# Does it matter how the magnesium is scattered?

**Student:** The Harris criterion says weak quenched disorder is irrelevant if $d\nu>2$. Which assumption should I distrust?

**Lecturer:** That the impurities sit independently. Model Rb$_2$Co$_x$Mg$_{1-x}$F$_4$ as a square lattice of Ising spins with nearest-neighbour coupling and no field. A site carries a spin ($c_i=1$, Co) with probability $x$, or none ($c_i=0$, Mg). Lengths are in lattice spacings, and $t=(T-T_c)/T_c>0$.

**Student:** Where does independence enter?

**Lecturer:** In the variance of the concentration $x_B$ of a block. Take blocks of $L\times L$ sites with $L=\xi$, the correlation length. In general

$$\mathrm{Var}(x_B)=\frac{1}{L^4}\sum_{i,j}\mathrm{Cov}(c_i,c_j).$$

Independence removes all terms with $i\neq j$ and leaves $x(1-x)/L^2$. Let the local $T_c$ follow $x_B$ linearly, with slope $s=d\ln T_c/dx$. The relative spread of local $T_c$ is then $s\sqrt{x(1-x)}/L$.

**Student:** And you compare that with $t$.

**Lecturer:** Yes. Call the ratio of spread to distance $\rho$. In $d$ dimensions the squared spread scales as $\xi^{-d}$, and $\xi\propto t^{-\nu}$, so

$$\rho^2\propto t^{\,d\nu-2}=t^{-\alpha},$$

where the last step uses hyperscaling, $2-\alpha=d\nu$. The disorder fades as $t\to0$ if $\alpha<0$. The two-dimensional Ising model has $\nu=1$ and $\alpha=0$, so $\rho$ stays constant.

**Student:** Constant at what value?

**Lecturer:** For weak dilution, use the correlation length of the undiluted lattice. With $K=|J|/k_BT$, Onsager's solution gives, along an axis above $T_c$,

$$\xi^{-1}=\ln\coth K-2K,\qquad K_c=\tfrac12\ln(1+\sqrt2).$$

Since $\sinh 2K_c=1$, the slope in $K$ at $K_c$ is $-4$. With $K=K_c/(1+t)$ this gives $\xi^{-1}=4K_ct$ to first order in $t$. Hence

$$\rho_0=4K_c\,s\sqrt{x(1-x)}.$$

For $x=$ 0.98 and an assumed slope $s=$ 1.5, $\rho_0=$ 0.370.

**Student:** Now drop independence. Surely any clustering of the magnesium spoils the marginal balance?

**Lecturer:** Test that with the shortest range. Let nearest neighbours have covariance $x(1-x)B$, with $B>0$, and more distant pairs none. The block holds $4L(L-1)$ ordered neighbour pairs, so the variance is multiplied by

$$1+4B\left(1-\frac1L\right)\to1+4B.$$

That changes the value of $\rho$, but $\rho$ still tends to a constant.

**Student:** So what does spoil it?

**Lecturer:** A slow tail. Let $\mathrm{Cov}(c_i,c_j)=x(1-x)A\,r_{ij}^{-a}$ for $i\ne j$, with $A>0$ and $0<a<d$. Scaling distances by $L$ shows that the pair terms contribute to the variance as $L^{-a}$, which decays more slowly than $L^{-d}$. At large $\xi$ they dominate, and

$$\rho^2\propto t^{\,a\nu-2}.$$

The condition for irrelevance becomes $a\nu>2$. With $\nu=1$, every $a$ between 0 and 2 violates it.

**Student:** That is an exponent. How large is the correction?

**Lecturer:** Take $a=1$ in the plane. A displacement $(m,n)$ occurs $(L-|m|)(L-|n|)$ times in the block. Grouping the displacements by quarter turns gives

$$\rho=\rho_0\sqrt{1+A S_L},$$

$$S_L=4\sum_{m=1}^{L-1}\sum_{n=0}^{L-1}\frac{(1-m/L)(1-n/L)}{\sqrt{m^2+n^2}}.$$

The correction to the variance, relative to independent sites, is $AS_L$.

**Student:** How does $S_L$ grow?

**Lecturer:** For large $L$ the sum becomes an integral, $S_L\simeq JL$, with

$$J=4\int_0^1\!\!\int_0^1\frac{(1-u)(1-v)}{\sqrt{u^2+v^2}}\,du\,dv.$$

The halves $v<u$ and $v>u$ contribute equally. Setting $v=uw$ in the first gives

$$J=8\int_0^1\frac{\tfrac12-\tfrac w6}{\sqrt{1+w^2}}\,dw=4\ln(1+\sqrt2)-\tfrac43(\sqrt2-1),$$

which is 2.97. So the correction grows as $1/t$, and $\rho$ eventually as $t^{-1/2}$.

**Student:** With a tiny $A$, would I notice?

**Lecturer:** Assume $A=$ 0.01. Summing over the lattice gives:

| $L=\xi$ | $t$ | Correction $AS_L$ | $\rho$, independent | $\rho$, correlated |
|---|---|---|---|---|
| 25 | 0.0227 | 0.705 | 0.370 | 0.483 |
| 100 | 0.00567 | 2.93 | 0.370 | 0.734 |

At the larger $t$ the correction is smaller than the independent part of the variance. At the smaller $t$ it is larger. These are the model's values, since $s$ and $A$ are assumed.

Which kind of clustering keeps $\rho$ from settling to a constant as $t\to0$? The plot shows $\rho$ against $t$ for $x=$ 0.98 and $s=$ 1.5, with independent sites, with neighbour clustering at the assumed $B$ given in the legend, and with the $a=1$ tail at $A=$ 0.01. Neighbour clustering levels off at a higher constant than independent sites, while the tail makes $\rho$ keep growing towards small $t$.

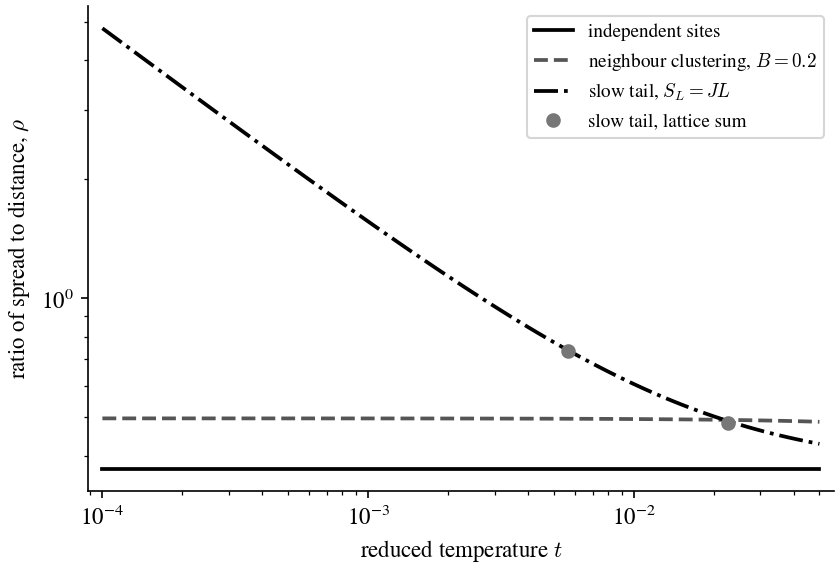

**Student:** Then what exponent replaces $\nu=1$?

**Lecturer:** This argument gives one conditionally. Suppose a new critical point exists, the tail keeps its exponent $a$, and the correlated spread stays in constant ratio to $t$. Then $a\nu'-2=0$, so $\nu'=2/a$, which is 2 for $a=1$.

**Student:** So being marginal does not make the magnet sensitive to every kind of clustering.

**Lecturer:** Right. Within this argument, nearest-neighbour clustering rescales a constant $\rho$, while a tail with $a<2$ makes $\rho$ grow as $t\to0$.